\section*{Blister size for buckling of a compressed fluoride film}

I want the radius above which a circular debonded patch of a fluoride coating lifts off its metal wall as a blister when the wall is cooled. I first find the stress that cooling puts into the film, then the change in elastic energy when the patch deflects, and then the stress above which some deflection lowers that energy. Equating the two stresses gives the critical radius.

\subsection*{Conventions and premises}

The film has thickness $h$. I put the coordinates $x_1,x_2$ in its mid-plane, with polar form $r,\theta$ about the centre of the patch, and I measure $z$ from the mid-plane, positive away from the substrate. The indices $i,j,l$ take the values 1 and 2, a repeated index is summed, a comma denotes a partial derivative, and $\nabla$ acts in the plane. Stress components $\sigma_{ij}$ are positive in tension, while the plain symbol $\sigma$ denotes the magnitude of a compression. A positive $\Delta T$ is a drop in temperature. My premises are these.

\begin{enumerate}
\item[P1.] The film is homogeneous, isotropic and linearly elastic, with Young's modulus $E>0$, Poisson's ratio $0\le\nu<1/2$ and linear expansion coefficient $\alpha_f$. These do not change with temperature, and the film does not creep, yield or crack.
\item[P2.] The substrate is flat and expands isotropically with a constant coefficient $\alpha_s$. It is rigid with respect to the forces of the film, so its strain is its free thermal strain.
\item[P3.] The film is flat and free of stress at the starting temperature. Film and substrate are then cooled uniformly by $\Delta T$. The mismatch $\Delta\alpha=\alpha_s-\alpha_f$ is positive.
\item[P4.] Over a disc $\Omega$ of fixed radius $a$ there is neither adhesion nor friction, and the gas pressure is the same on both faces of the film. The film cannot enter the substrate. Outside the disc it is bonded and moves with the substrate, which clamps the rim of the patch.
\item[P5.] The patch is a thin plate, $h\ll a$, in the sense of Kirchhoff and von K\'arm\'an. It is in plane stress, and its normals stay straight and normal to the mid-surface. Strains and slopes are small. In the strain I keep products of slopes and drop products of in-plane displacement gradients.
\item[P6.] At fixed temperature the flat state is stable if every small admissible displacement raises the elastic energy. It buckles if there are arbitrarily small admissible displacements that lower the energy.
\end{enumerate}

\subsection*{Step 1. The stress left by cooling}

Let $e_{ij}$ be the elastic part of the in-plane strain, that is, the total strain minus the free thermal strain. By P1 and P5, Hooke's law takes its plane-stress form
\begin{equation}
\sigma_{ij}=\frac{E}{1-\nu^2}\left[(1-\nu)\,e_{ij}+\nu\,e_{ll}\,\delta_{ij}\right].
\label{eq:hooke}
\end{equation}
On cooling, the substrate contracts by $\alpha_s\Delta T$ in every direction of the plane, and by P2 and P4 it imposes this contraction on the flat film. A free film would contract by $\alpha_f\Delta T$. The elastic strain of the flat film is the difference,
\begin{equation}
e_{ij}=\left(-\alpha_s\Delta T+\alpha_f\Delta T\right)\delta_{ij}=-\varepsilon\,\delta_{ij},
\qquad \varepsilon=\Delta\alpha\,\Delta T .
\label{eq:mismatch}
\end{equation}
Its trace is $-2\varepsilon$, so the bracket in \eqref{eq:hooke} equals $-(1-\nu+2\nu)\varepsilon\delta_{ij}=-(1+\nu)\varepsilon\delta_{ij}$. Cancelling $1+\nu$ against $1-\nu^2$, I get
\begin{equation}
\sigma_{ij}=-\sigma\,\delta_{ij},
\qquad \sigma=\frac{E\,\Delta\alpha\,\Delta T}{1-\nu}.
\label{eq:thermal}
\end{equation}
By P3 this is a compression, equal in all directions of the plane. A uniform stress has no divergence, and this one exerts no traction on planes of constant $z$. The flat film therefore needs no force from the interface beneath it, and \eqref{eq:thermal} is an equilibrium state of the debonded patch as well as of the bonded film. What remains to be decided is whether that equilibrium is stable.

\subsection*{Step 2. The energy of a deflected patch}

Starting from the cooled flat state, I displace the mid-plane by $u_i(x_1,x_2)$ in the plane and by $w(x_1,x_2)$ along $z$. By P4 a displacement is admissible if $w\ge0$ on $\Omega$ and
\begin{equation}
u_i=0,\qquad w=0,\qquad \frac{\partial w}{\partial r}=0
\qquad\text{at } r=a .
\label{eq:clamp}
\end{equation}
Since $w$ vanishes all along the rim, its tangential derivative vanishes there too, and so the whole gradient $\nabla w$ is zero on the rim.

The normals tilt with the mid-surface, so a point at height $z$ moves in the plane by $u_i-z\,w_{,i}$. In addition, a line element of length $dx_1$ that acquires the slope $w_{,1}$ is stretched by the fraction $w_{,1}^2/2$, to second order in the slope. With the terms retained in P5 the elastic strain becomes
\begin{equation}
e_{ij}=-\varepsilon\,\delta_{ij}+\gamma_{ij}-z\,w_{,ij},
\qquad
\gamma_{ij}=\tfrac12\left(u_{i,j}+u_{j,i}+w_{,i}\,w_{,j}\right),
\label{eq:strain}
\end{equation}
where $\gamma_{ij}$ is the added strain of the mid-plane. The elastic energy per unit volume is $\sigma_{ij}e_{ij}/2$, which by \eqref{eq:hooke} is
\begin{equation}
W(e_{ij})=\frac{E}{2(1-\nu^2)}\left[(1-\nu)\,e_{ij}e_{ij}+\nu\,(e_{ll})^2\right].
\label{eq:density}
\end{equation}
For the range of $\nu$ in P1 this is positive for every nonzero strain. Because $W$ is quadratic and its derivative is the stress, any added strain $f_{ij}$ gives
\begin{equation}
W(-\varepsilon\delta_{ij}+f_{ij})-W(-\varepsilon\delta_{ij})=-\sigma f_{ll}+W(f_{ij}).
\end{equation}
I insert $f_{ij}=\gamma_{ij}-z\,w_{,ij}$ and integrate over $-h/2\le z\le h/2$. Terms odd in $z$ integrate to zero, terms without $z$ gain the factor $h$, and the term in $z^2$ gains the factor $h^3/12$. The energy of the patch, measured from the flat state, is then
\begin{equation}
\Delta U=\int_\Omega\left[-\sigma h\,\gamma_{ll}+h\,W(\gamma_{ij})+\frac{h^3}{12}\,W(w_{,ij})\right]dA .
\label{eq:energy}
\end{equation}
The substrate and the bonded film do not move, and the equal pressures on the two faces do no net work, so \eqref{eq:energy} is the whole change in energy.

In the first term I use $\gamma_{ll}=u_{l,l}+|\nabla w|^2/2$. By the divergence theorem the integral of $u_{l,l}$ equals the integral of the radial displacement around the rim, which is zero by \eqref{eq:clamp}. The first term thus reduces to $-\sigma h/2$ times the integral of $|\nabla w|^2$. It is negative for any deflection: a sloping film is longer than a flat one, and the extra length relieves the compression.

In the last term I use the identity $w_{,ij}w_{,ij}=(\nabla^2w)^2-2G$, with $G=w_{,11}w_{,22}-w_{,12}^2$. This gives
\begin{equation}
\frac{h^3}{12}\,W(w_{,ij})=\frac D2\left[(\nabla^2w)^2-2(1-\nu)\,G\right],
\qquad D=\frac{Eh^3}{12(1-\nu^2)},
\label{eq:rigidity}
\end{equation}
which defines the bending rigidity $D$. The quantity $G$ is a divergence,
\begin{equation}
G=\left(w_{,1}\,w_{,22}\right)_{,1}-\left(w_{,1}\,w_{,12}\right)_{,2},
\end{equation}
as I confirm by expanding the right side, where the two third-derivative terms cancel. Both products contain $w_{,1}$, which vanishes on the rim, so $G$ integrates to zero over the disc. Collecting the terms, I have
\begin{equation}
\Delta U=Q[w]+h\int_\Omega W(\gamma_{ij})\,dA,
\label{eq:split}
\end{equation}
with
\begin{equation}
Q[w]=\frac12\int_\Omega\left[D\,(\nabla^2w)^2-\sigma h\,|\nabla w|^2\right]dA .
\label{eq:Q}
\end{equation}

\subsection*{Step 3. Stability as a minimum problem}

The sign of $Q$ depends on the ratio of its two integrals. I define
\begin{equation}
R[w]=\frac{\int_\Omega(\nabla^2w)^2\,dA}{\int_\Omega|\nabla w|^2\,dA},
\qquad \Lambda=\min_w R[w],
\label{eq:quotient}
\end{equation}
where the minimum runs over all nonzero $w$ that satisfy \eqref{eq:clamp}. For the moment I set aside the contact condition $w\ge0$; I restore it in Step 5. Both integrals are symmetric, positive quadratic forms for clamped functions on a bounded domain. By Rayleigh's principle the minimum is then attained, and it is the lowest eigenvalue of the associated Euler--Lagrange equation. I call a minimising function $w_*$.

Suppose first that $\sigma h<D\Lambda$. From \eqref{eq:Q} and \eqref{eq:quotient},
\begin{equation}
Q[w]\ge\frac12\left(D\Lambda-\sigma h\right)\int_\Omega|\nabla w|^2\,dA ,
\label{eq:bound}
\end{equation}
which is positive for every nonzero clamped $w$. The second term of \eqref{eq:split} cannot be negative, so $\Delta U>0$. If instead $w$ is zero everywhere, that second term is positive unless $u_i$ is a rigid motion, and the clamped rim allows no rigid motion other than zero. The flat state is therefore stable. Since I made no assumption about the amplitude in \eqref{eq:bound}, no deflected state of the plate model has a lower energy.

Suppose next that $\sigma h>D\Lambda$. I choose $u_i=0$ and $w=s\,w_*$ with a small positive number $s$. Then $Q$ is proportional to $s^2$ with a negative coefficient. The strain $\gamma_{ij}$ is proportional to $s^2$, so the second term of \eqref{eq:split} is proportional to $s^4$:
\begin{equation}
\Delta U=-\frac{s^2}{2}\left(\sigma h-D\Lambda\right)\int_\Omega|\nabla w_*|^2\,dA+Cs^4,
\end{equation}
with a finite constant $C>0$. This is negative for all sufficiently small $s$. By P6 the patch buckles, provided that $w_*$ can be chosen nowhere negative. Subject to that proviso the critical stress is
\begin{equation}
\sigma_c=\frac{D\Lambda}{h}.
\label{eq:criterion}
\end{equation}

\subsection*{Step 4. The eigenvalues of the clamped disc}

Let $w$ make $R$ stationary, with the value $R=k^2$ and $k>0$. For every clamped variation $\eta$ the first variation of the quotient vanishes, which means
\begin{equation}
\int_\Omega\left[\nabla^2w\,\nabla^2\eta-k^2\,\nabla w\cdot\nabla\eta\right]dA=0 .
\end{equation}
I integrate the first term by parts twice and the second term once. The rim contributes nothing, because $\eta$ and $\nabla\eta$ vanish there. As $\eta$ is otherwise arbitrary, I obtain
\begin{equation}
\nabla^4w+k^2\,\nabla^2w=0 .
\label{eq:plate}
\end{equation}
No point force acts at the centre, so this equation holds there too, and $w$ is smooth throughout the disc.

I do not assume that the buckle is axially symmetric. The equation and the rim conditions are unchanged by rotation, so each Fourier component in $\theta$ can be treated separately. It suffices to take $\cos m\theta$ with $m=0,1,2,\dots$, since the sine components are rotated copies of these.

By \eqref{eq:plate} the function $\phi=\nabla^2w$ obeys the Helmholtz equation $\nabla^2\phi+k^2\phi=0$. Its radial part obeys Bessel's equation of order $m$, and the solution that is regular at the centre is proportional to $J_m(kr)\cos m\theta$. The combination $w+\phi/k^2$ has the Laplacian $\phi-\phi=0$, so it is harmonic, and the regular harmonic function of the same angular order is $r^m\cos m\theta$. Hence
\begin{equation}
w=\left[A\,J_m(kr)+B\left(\frac ra\right)^m\right]\cos m\theta ,
\label{eq:general}
\end{equation}
with constants $A$ and $B$. Writing $x=ka$, and a prime for the derivative of a Bessel function with respect to its argument, I turn the two conditions on $w$ in \eqref{eq:clamp} into
\begin{equation}
A\,J_m(x)+B=0,\qquad A\,x\,J_m'(x)+m\,B=0 .
\label{eq:system}
\end{equation}
A nonzero solution requires the determinant to vanish. By the Bessel recurrence relation that determinant is
\begin{equation}
m\,J_m(x)-x\,J_m'(x)=x\,J_{m+1}(x).
\end{equation}
The eigenvalues of angular order $m$ are therefore fixed by the positive roots of
\begin{equation}
J_{m+1}(ka)=0 .
\label{eq:roots}
\end{equation}

To find the smallest of them, I write $\xi_n$ for the first positive zero of $J_n$ and use
\begin{equation}
\frac{d}{dx}\left[x^{n+1}J_{n+1}(x)\right]=x^{n+1}J_n(x).
\end{equation}
The bracket vanishes at $x=0$ and at $x=\xi_{n+1}$. By Rolle's theorem its derivative vanishes somewhere between these points, so $J_n$ has a positive zero below $\xi_{n+1}$. Thus $\xi_1<\xi_2<\xi_3<\cdots$, and the lowest root of \eqref{eq:roots} belongs to $m=0$. The first buckling mode is axially symmetric, and
\begin{equation}
\Lambda=\frac{\xi_1^2}{a^2},\qquad \xi_1=3.8317,\qquad \xi_1^2=14.682,
\label{eq:lambda}
\end{equation}
where I have solved $J_1(x)=0$ numerically. The lowest mode without axial symmetry has $m=1$ and $ka=\xi_2=5.1356$, so its eigenvalue is 1.80 times $\Lambda$.

\subsection*{Step 5. The mode respects the substrate}

For $m=0$ the first of the conditions \eqref{eq:system} gives $B=-A\,J_0(\xi_1)$. I normalise the mode to the height $w_0>0$ at its centre, where $J_0(0)=1$, and find
\begin{equation}
w_*(r)=w_0\,\frac{J_0(\xi_1r/a)-J_0(\xi_1)}{1-J_0(\xi_1)},
\qquad J_0(\xi_1)=-0.4028.
\label{eq:mode}
\end{equation}
With $J_0'=-J_1$ its slope is
\begin{equation}
\frac{dw_*}{dr}=-\frac{w_0\,\xi_1}{a}\,\frac{J_1(\xi_1r/a)}{1-J_0(\xi_1)} .
\end{equation}
The denominator is positive, and $J_1$ is positive between the origin and its first zero. The mode therefore falls monotonically from $w_0$ at the centre to zero at the rim, and it is positive everywhere inside the disc. It is a single dome that lifts away from the substrate.

This settles the proviso of Step 3. Imposing $w\ge0$ shrinks the set of competing functions and so cannot lower the minimum of $R$. It does not raise the minimum either, because $w_*$ belongs to the smaller set. The contact condition leaves $\Lambda$ unchanged.

\subsection*{Step 6. The critical stress}

I substitute $D$ from \eqref{eq:rigidity} and $\Lambda$ from \eqref{eq:lambda} into \eqref{eq:criterion}:
\begin{equation}
\sigma_c=\frac{\xi_1^2\,D}{h\,a^2}
=\kappa\,\frac{E}{1-\nu^2}\left(\frac ha\right)^2,
\qquad \kappa=\frac{\xi_1^2}{12}=1.2235.
\label{eq:critical}
\end{equation}
The patch stays flat for $\sigma<\sigma_c$ and buckles for $\sigma>\sigma_c$.

I can check the coefficient without Bessel functions, since any clamped trial function gives an upper bound on $\Lambda$. With $\rho=r/a$ I take $w=w_0(1-\rho^2)^2$, which has zero height and zero slope at $\rho=1$. Its slope is $-4w_0\rho(1-\rho^2)/a$ and its Laplacian is $8w_0(2\rho^2-1)/a^2$. With $dA=2\pi a^2\rho\,d\rho$ the two integrals are
\begin{equation}
\int_\Omega(\nabla^2w)^2\,dA=\frac{64\pi w_0^2}{3a^2},
\qquad
\int_\Omega|\nabla w|^2\,dA=\frac{4\pi w_0^2}{3}.
\end{equation}
Their ratio is $R=16/a^2$, which demands $\kappa\le4/3$. The value in \eqref{eq:critical} obeys this bound, which lies 9.0\,\% above it.

\subsection*{Step 7. The critical radius}

The thermal stress \eqref{eq:thermal} does not depend on the size of the patch, while the critical stress \eqref{eq:critical} falls as $1/a^2$. The buckling condition $\sigma>\sigma_c$ reads
\begin{equation}
\frac{E\,\Delta\alpha\,\Delta T}{1-\nu}>\kappa\,\frac{E}{(1-\nu)(1+\nu)}\left(\frac ha\right)^2 .
\end{equation}
I divide both sides by the positive factor $E/(1-\nu)$ and multiply by $1+\nu$, which leaves
\begin{equation}
(1+\nu)\,\Delta\alpha\,\Delta T>\kappa\left(\frac ha\right)^2 .
\label{eq:condition}
\end{equation}
The left side is positive by P3, so I can solve for the radius. Under premises P1 to P6 the patch buckles when $a>a_c$, where
\begin{equation}
a_c=h\,\sqrt{\frac{\kappa}{(1+\nu)\,\Delta\alpha\,\Delta T}},
\qquad \kappa=1.22.
\label{eq:radius}
\end{equation}
Young's modulus has dropped out. The compression that drives the deflection and the rigidity that resists it are both proportional to $E$, so $E$ multiplies the whole of $Q$ and cannot change its sign. The critical radius is proportional to the film thickness and to the inverse square root of the mismatch strain. At the threshold, \eqref{eq:condition} gives $(h/a_c)^2=(1+\nu)\varepsilon/\kappa$, so the thin-plate premise $h\ll a_c$ amounts to $\sqrt{\varepsilon}\ll1$.

Solving \eqref{eq:condition} for the temperature instead, I find that a patch of given radius buckles once the cooling exceeds
\begin{equation}
\Delta T_c=\frac{\kappa}{(1+\nu)\,\Delta\alpha}\left(\frac ha\right)^2 .
\label{eq:cooling}
\end{equation}

Two consequences show what P3 contributes. If $\Delta\alpha$ were zero or negative, cooling would give $\sigma\le0$ in \eqref{eq:thermal}. Then $Q$ would be positive for every deflection, and no patch of any radius would buckle. If the film already carried a uniform equibiaxial compression $\sigma_0$ at the starting temperature, linearity would add $\sigma_0$ to \eqref{eq:thermal}. The product $\Delta\alpha\,\Delta T$ in \eqref{eq:radius} would then be replaced by $\Delta\alpha\,\Delta T+(1-\nu)\sigma_0/E$. The independence of $E$ thus rests on the stress being set by a prescribed mismatch strain.

\subsection*{Numerical illustration: a model YF$_3$ coating on aluminium}

I take a coated aluminium wall cooled by $\Delta T=150$~K. For aluminium I use the compiled expansion coefficient $\alpha_s=23.1$~ppm/K at 293~K (Kaye and Laby Online, NPL), held constant over the interval in accordance with P2. I represent the YF$_3$ coating by a model film with the assumed parameters $h=10~\mu$m, $\alpha_f=14$~ppm/K, $\nu=0.3$ and $E=100$~GPa. The results below, including the sign of the mismatch, belong to this model film and are not properties of YF$_3$.

The mismatch is $\Delta\alpha=9.1$~ppm/K, and the mismatch strain \eqref{eq:mismatch} is $\varepsilon=0.1365$\,\%. By \eqref{eq:thermal} the flat film carries a compression $\sigma=195$~MPa. From \eqref{eq:radius},
\begin{equation}
\frac{a_c}{h}=26.3,\qquad a_c=263~\mu\mathrm{m},
\end{equation}
so the critical diameter is 0.525~mm. The assumed modulus enters the stress but not this size.

To see the threshold from both sides, I compare two patches in this film. For a radius of 200~$\mu$m, \eqref{eq:critical} gives $\sigma_c=336$~MPa, which is above the thermal stress. By \eqref{eq:cooling} this patch would need a cooling of 259~K, so it stays flat. For a radius of 400~$\mu$m the critical stress is 84.0~MPa, which is below the thermal stress. This patch buckles when the wall has cooled by 64.6~K. At the end of the full 150~K of cooling, the flat state of the model coating is unstable over a circular debonded patch whose radius exceeds 263~$\mu$m.

Step 7 equates the critical stress \eqref{eq:critical} with the thermal stress \eqref{eq:thermal}, and I plot both against the patch radius for the model film, with $h=10~\mu$m, $E=100$~GPa, $\nu=0.3$ and $\Delta T=150$~K. The critical stress falls as $1/a^2$ and crosses the constant $\sigma=195$~MPa at $a_c=263~\mu$m. Of the two marked patches, the smaller lies to the left of the crossing and stays flat, while the larger lies to the right and buckles.

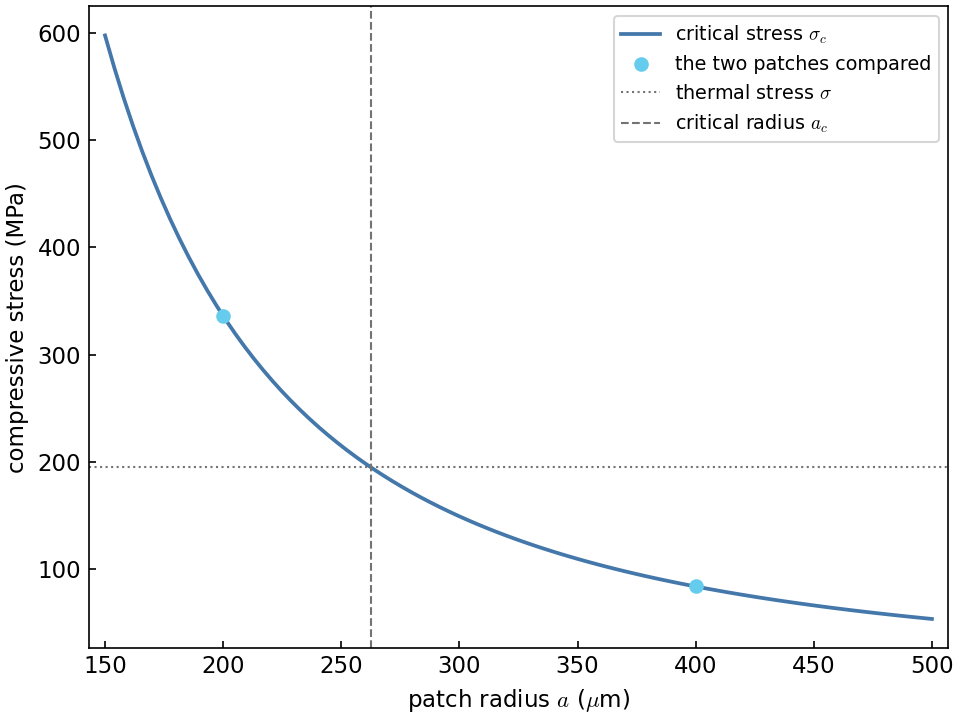

